# Reflected impedance of an inductive plasma: limits and scaling

## Statement

A coil of inductance $L_1$ is coupled by the mutual inductance $M$ to a one-turn plasma ring. The ring has resistance $R_p$, geometric inductance $L_2$ and inertial inductance $L_e=R_p/\nu$, where $\nu$ is the electron momentum-transfer collision frequency. At angular frequency $\omega$ the ring changes the coil's series resistance and inductance by

$$
\Delta R=\frac{\omega^2M^2R_p}{D},\qquad
\Delta L=-\frac{\omega^2M^2(L_2+L_e)}{D},\qquad
D=R_p^2+\omega^2(L_2+L_e)^2 .
$$

**Conventions.** Phasors vary as $e^{j\omega t}$ and are peak amplitudes. Both currents are counted positive in the same sense around the axis, so $M>0$. The added impedance is $\Delta Z=\Delta R+j\omega\,\Delta L$.

**Premises.** The circuit is linear and lumped, and displacement current is neglected. Electrons carry the plasma current, with uniform density $n$ and constant $\nu$. The current density is uniform over a ring of mean path length $\ell$ and cross-section $A$. Then

$$
L_e=\frac{m_e\ell}{ne^2A},\qquad R_p=\nu L_e .
$$

Thus $n$ changes both $R_p$ and $L_e$, whereas $\nu$ at fixed $n$ changes $R_p$ alone.

## Dimensional analysis

The inputs $\omega,\nu,L_1,L_2,M,R_p$ contain two independent dimensions, resistance and time. They therefore form four independent dimensionless groups, which may be chosen as

$$
k^2=\frac{M^2}{L_1L_2},\qquad s=\frac{L_e}{L_2},\qquad
g=\frac{\nu}{\omega},\qquad \frac{L_1}{L_2}.
$$

The circuit equations remove the last group and factor out the first:

$$
\frac{\Delta R}{\omega L_1}=k^2F_R,\quad
\frac{\Delta L}{L_1}=-k^2F_L,
$$
$$
F_R=\frac{gs}{g^2s^2+(1+s)^2},\quad
F_L=\frac{1+s}{g^2s^2+(1+s)^2}.
$$

Three scaling rules follow.

- **Coupling.** At fixed $L_1$, $L_2$ and ring properties, both changes are proportional to $M^2$, for small and large coupling alike. Positive magnetic energy requires $k^2<1$.
- **Turns.** If all $N$ turns link the same flux, $M\propto N$ and $L_1\propto N^2$. Then $\Delta R$ and $\Delta L$ scale as $N^2$, while $k^2$ and $\Delta L/L_1$ stay fixed.
- **Size.** If every length is multiplied by $\lambda$, then $L_1,L_2,M\propto\lambda$ and $L_e\propto1/(n\lambda)$. Hence $s\propto1/(n\lambda^2)$. At fixed $\omega$, $\nu$ and $n\lambda^2$, both $\Delta R$ and $\Delta L$ scale as $\lambda$.

## Small and large regimes

Write $a=1+g^2$. Each bracket below contains the leading correction.

### Electron density, at fixed $\nu$ and $\omega$

Since $s\propto1/n$, low density means large $s$.

| Limit | $\Delta R\,/\,(\omega M^2/L_2)$ | $-\Delta L\,/\,(M^2/L_2)$ |
|---|---|---|
| low $n$, $s\to\infty$ | $\dfrac{g}{as}\left[1-\dfrac{2}{as}\right]$ | $\dfrac{1}{as}\left[1+\dfrac{g^2-1}{as}\right]$ |
| high $n$, $s\to0$ | $gs\,[1-2s]$ | $1-s$ |

The resistance rises as $n$, passes a maximum and falls as $1/n$. The inductance change rises in magnitude as $n$ and saturates at $M^2/L_2$.

The same table covers a change of $L_2$ at fixed $L_1$, $k$ and $L_e$: the prefactors are then the constants $\omega k^2L_1$ and $k^2L_1$, and $s\propto1/L_2$.

### Collision frequency, at fixed $n$ and $\omega$

| Limit | $\Delta R\,/\,(\omega M^2/L_2)$ | $-\Delta L\,/\,(M^2/L_2)$ |
|---|---|---|
| $g\to0$ | $\dfrac{gs}{(1+s)^2}\left[1-\dfrac{g^2s^2}{(1+s)^2}\right]$ | $\dfrac{1}{1+s}\left[1-\dfrac{g^2s^2}{(1+s)^2}\right]$ |
| $g\to\infty$ | $\dfrac{1}{gs}\left[1-\dfrac{(1+s)^2}{g^2s^2}\right]$ | $\dfrac{1+s}{g^2s^2}\left[1-\dfrac{(1+s)^2}{g^2s^2}\right]$ |

### Frequency, at fixed $R_p$ and $\nu$

Let $L_t=L_2+L_e$ and $\omega_c=R_p/L_t$.

| Limit | $\Delta R$ | $-\Delta L$ |
|---|---|---|
| $\omega\ll\omega_c$ | $\dfrac{\omega^2M^2}{R_p}\left[1-\dfrac{\omega^2}{\omega_c^2}\right]$ | $\dfrac{\omega^2M^2L_t}{R_p^2}\left[1-\dfrac{\omega^2}{\omega_c^2}\right]$ |
| $\omega\gg\omega_c$ | $\dfrac{M^2R_p}{L_t^2}\left[1-\dfrac{\omega_c^2}{\omega^2}\right]$ | $\dfrac{M^2}{L_t}\left[1-\dfrac{\omega_c^2}{\omega^2}\right]$ |

### Inertia, at fixed $R_p$ and $\omega$

Holding $R_p$ fixed while $\nu$ changes requires $n\propto\nu$. It isolates the inertial term. With $Q=\omega L_2/R_p$ and $y=\omega/\nu$:

| Limit | $\Delta R\,/\,(\omega^2M^2/R_p)$ | $-\Delta L\,/\,(\omega M^2/R_p)$ |
|---|---|---|
| $y\to0$ | $\dfrac{1}{1+Q^2}\left[1-\dfrac{2Qy}{1+Q^2}\right]$ | $\dfrac{Q}{1+Q^2}\left[1+\dfrac{(1-Q^2)y}{Q(1+Q^2)}\right]$ |
| $y\to\infty$ | $\dfrac{1}{y^2}\left[1-\dfrac{2Q}{y}\right]$ | $\dfrac{1}{y}\left[1-\dfrac{Q}{y}\right]$ |

## Crossovers

A crossover is defined here as the point where the two leading asymptotes are equal. Let $n_1=m_e\ell/(e^2AL_2)$ be the density at which $L_e=L_2$.

1. **Density, resistance:** $n_R=n_1\sqrt{1+g^2}$. This is also the position of the maximum
$$
\Delta R_{\max,n}=\frac{\omega M^2}{L_2}\,\frac{g}{2\left(1+\sqrt{1+g^2}\right)} .
$$
2. **Density, inductance:** $n_L=n_1(1+g^2)$. It exceeds $n_R$ by the factor $\sqrt{1+g^2}$.
3. **Collisions at fixed density:** $\nu_*=\omega(1+1/s)$, equivalent to $R_p=\omega L_t$. Both asymptote pairs meet here, and the resistance has its maximum
$$
\Delta R_{\max,\nu}=\frac{\omega M^2}{2(L_2+L_e)} .
$$
4. **Frequency:** $1/\omega_c=L_2/R_p+1/\nu$. The geometric $L/R$ time and the collision time add. At $\omega_c$ each quantity is half its high-frequency value.
5. **Inertia at fixed $R_p$:** $\omega/\nu=\sqrt{1+Q^2}$ for the resistance and $(1+Q^2)/Q$ for the inductance.

Item 3 gives the bound $\Delta R<\omega M^2/(2L_2)$ for every $L_e>0$.

## Numbers: three-turn solenoid on a quartz tube with oxygen

The drive is at 13.56 MHz and the coil has 3 turns. The following are assumed parameters of a model system:

- circuit: $L_1=$ 850 nH, $L_2=$ 65 nH, $M=$ 150 nH and coil resistance $R_c=$ 0.3 Ω;
- ring: mean radius 4 cm, axial height 6 cm and radial thickness 2 cm;
- oxygen plasma: $n=$ 10¹⁷ m⁻³ and $\nu=$ 5 × 10⁷ s⁻¹.

The quartz wall is assumed lossless with permeability $\mu_0$. The results below belong to this model.

The ring has $L_e=$ 74.3 nH and $R_p=$ 3.72 Ω. The groups are $k^2=$ 0.407, $s=$ 1.14 and $g=$ 0.587. The reflected terms are

- $\Delta R=$ 3.92 Ω;
- $\Delta L=$ −147 nH, leaving a coil inductance of 703 nH.

Under the equal-flux premise, a fourth turn would raise $\Delta R$ to 6.97 Ω.

### Density sweep

The density takes the assumed values 10¹⁶, 10¹⁷ and 10¹⁸ m⁻³, while the collision frequency and ring cross-section are held fixed. The columns marked "expansion" use the density table through its leading correction.

| $n$ (m⁻³) | $s$ | $\Delta R$ (Ω) | expansion (Ω) | $\Delta L$ (nH) | expansion (nH) |
|---|---|---|---|---|---|
| 10¹⁶ | 11.4 | 0.991 | 0.979 | −21.6 | −21.6 |
| 10¹⁷ | 1.14 | 3.92 | — | −147 | — |
| 10¹⁸ | 0.114 | 1.59 | 1.53 | −310 | −307 |

### Crossover values

| Crossover | Position | $\Delta R$ there (Ω) |
|---|---|---|
| density, resistance | 1.33 × 10¹⁷ m⁻³ | 4.01 |
| density, inductance | 1.54 × 10¹⁷ m⁻³ | 3.98 |
| collisions at fixed $n$ | 1.60 × 10⁸ s⁻¹ | 6.88 |
| frequency, $\omega_c/2\pi$ | 4.25 MHz | 2.15 |

The operating density is below $n_R$, and $\nu$ is below $\nu_*$. A small increase of either, with the other fixed, therefore raises $\Delta R$. The drive frequency is above $\omega_c/2\pi$, so $\omega|\Delta L|>\Delta R$.

Item 1 of the crossovers, the meeting of the two leading density asymptotes of $\Delta R$ at $n_R$, is plotted here for the model system, with $\nu=$ 5 × 10⁷ s⁻¹, a drive frequency of 13.56 MHz, and the circuit and ring dimensions held fixed. The full result follows the asymptotes at both ends and has its maximum at their crossing. There it reaches only 4.01 Ω, whereas the asymptotes meet at 14.9 Ω.

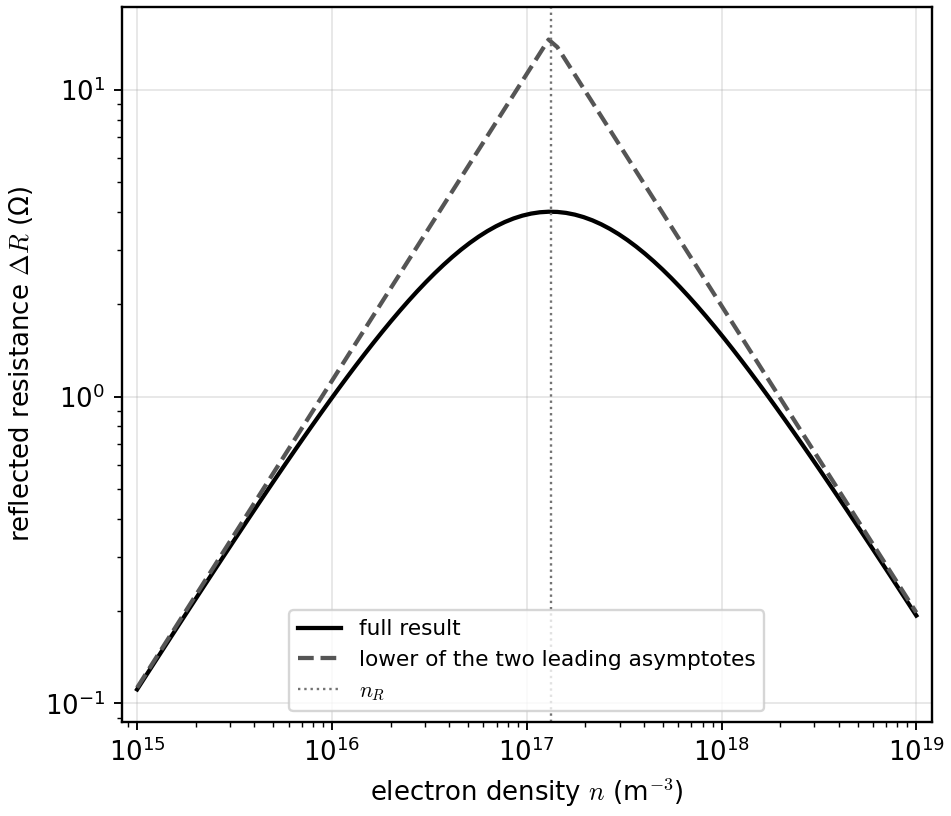

The local scaling exponents, with $x=\omega L_t/R_p$, are

$$
\frac{\partial\ln\Delta R}{\partial\ln n}=\frac{as^2-1}{as^2+2s+1},\quad
\frac{\partial\ln\Delta R}{\partial\ln\nu}=\frac{x^2-1}{x^2+1},\quad
\frac{\partial\ln\Delta R}{\partial\ln\omega}=\frac{2}{1+x^2}.
$$

The first is at fixed $\nu,\omega$, the second at fixed $n,\omega$, and the third at fixed $n,\nu$. Their values are 0.150, 0.821 and 0.179.

### Density window for coil efficiency

The fraction of input power delivered to the plasma is $\eta=\Delta R/(R_c+\Delta R)$, here 92.9 percent. Let $\rho=R_cL_2/(\omega M^2)$. The condition $\eta=1/2$ gives

$$
s_\pm=\frac{g-2\rho\pm\sqrt{(g-2\rho)^2-4a\rho^2}}{2a\rho},
$$

provided $R_c<\Delta R_{\max,n}$. Between $n_1/s_+=$ 2.76 × 10¹⁵ m⁻³ and $n_1/s_-=$ 6.37 × 10¹⁸ m⁻³, more than half the power reaches the plasma.

### A density-dependent ring thickness

Define $\delta=\sqrt{m_e/(\mu_0ne^2)}$. Suppose the radial thickness is set equal to $\delta$, while the height $H$, path length and $L_2$ stay fixed. Then $A=H\delta$ and

$$
L_e=\frac{\mu_0\ell\delta}{H}\propto n^{-1/2}.
$$

The functions $F_R(s,g)$ and $F_L(s,g)$ are unchanged, but the high-density resistance now falls as $n^{-1/2}$. At 10¹⁸ m⁻³, $\delta=$ 0.531 cm, below the fixed thickness used above. This alternative premise gives $\Delta R=$ 3.53 Ω instead of 1.59 Ω.

## Proofs

### Circuit result

An electron in the azimuthal field $E$ has drift velocity $u$ obeying $m_e\dot u+m_e\nu u=-eE$. With $I_2=-neuA$ and ring voltage $V=E\ell$, this becomes

$$
L_e\dot I_2+\nu L_eI_2=V,\qquad L_e=\frac{m_e\ell}{ne^2A}.
$$

The second term identifies $R_p=\nu L_e$. Faraday's law gives $V=-L_2\dot I_2-M\dot I_1$. In phasors, with the coil resistance left aside,

$$
V_1=j\omega L_1I_1+j\omega MI_2,\qquad
0=j\omega MI_1+(R_p+j\omega L_t)I_2 .
$$

Solving the second equation for $I_2$ and inserting it in the first gives

$$
\frac{V_1}{I_1}=j\omega L_1+\frac{\omega^2M^2}{R_p+j\omega L_t}
=j\omega L_1+\frac{\omega^2M^2(R_p-j\omega L_t)}{R_p^2+\omega^2L_t^2}.
$$

Its real and imaginary parts are the stated result. The energy balance confirms the resistance: $|I_2|^2=\omega^2M^2|I_1|^2/D$, so the mean ring dissipation is $\tfrac12R_p|I_2|^2=\tfrac12\Delta R|I_1|^2$.

### Reduced functions and density limits

Insert $R_p=gs\,\omega L_2$ and $L_t=L_2(1+s)$. Division by $(\omega L_2)^2$ turns $D$ into $g^2s^2+(1+s)^2=1+2s+as^2$, which gives $F_R$ and $F_L$.

For small $s$, use $(1+2s+as^2)^{-1}=1-2s+O(s^2)$. Multiplication by $gs$ or $1+s$ gives the high-density row. For large $s$,

$$
\frac1{1+2s+as^2}=\frac1{as^2}\left[1-\frac2{as}+O(s^{-2})\right].
$$

Multiplication by $gs$ gives the low-density resistance. Multiplication by $s(1+1/s)$ gives the inductance correction $(1-2/a)/s=(g^2-1)/(as)$.

### Density maximum and crossovers

Write

$$
F_R=\frac{g}{as+2+1/s}.
$$

By the inequality of arithmetic and geometric means, $as+1/s\ge2\sqrt a$, with equality at $s=1/\sqrt a$. This proves the maximum. The asymptotes $gs$ and $g/(as)$ are equal at the same $s$. For the inductance, $1=1/(as)$ gives $s=1/a$. Since $n=n_1/s$, items 1 and 2 follow.

Setting $F_R=\rho$ gives $a\rho s^2+(2\rho-g)s+\rho=0$, whose roots are $s_\pm$. They are real, positive and distinct when $\rho$ is below the maximum of $F_R$.

### Collision and frequency limits

With $x=\omega L_t/R_p$, the result has the equivalent forms

$$
\Delta R=\frac{\omega M^2}{L_t}\frac{x}{1+x^2}
=\frac{M^2R_p}{L_t^2}\frac{x^2}{1+x^2},\qquad
\Delta L=-\frac{M^2}{L_t}\frac{x^2}{1+x^2}.
$$

At fixed $n$ and $\omega$, $x=(1+s)/(gs)\propto1/\nu$. At fixed $R_p$ and $\nu$, $x=\omega/\omega_c$. Expansion of $1/(1+x^2)$ as $1-x^2$ for small $x$, or as $x^{-2}(1-x^{-2})$ for large $x$, gives both tables.

The function $x/(1+x^2)$ has its maximum $1/2$ at $x=1$, proving item 3. At the same point $x^2/(1+x^2)=1/2$, proving item 4. Logarithmic differentiation of these forms gives the exponents for $\nu$ and $\omega$; differentiation of $F_R$ with $s\propto1/n$ gives the exponent for $n$. Division of the two reflected terms gives $\omega|\Delta L|/\Delta R=x$.

### Inertial limits

At fixed $R_p$, $x=Q+y$. Hence

$$
\Delta R=\frac{\omega^2M^2}{R_p}\frac1{1+(Q+y)^2},\qquad
\Delta L=-\frac{\omega M^2}{R_p}\frac{Q+y}{1+(Q+y)^2}.
$$

First-order expansion in $y$, and in $1/y$, gives the inertia table. Equating its leading terms gives $y^2=1+Q^2$ for the resistance and $y=(1+Q^2)/Q$ for the inductance, which proves item 5.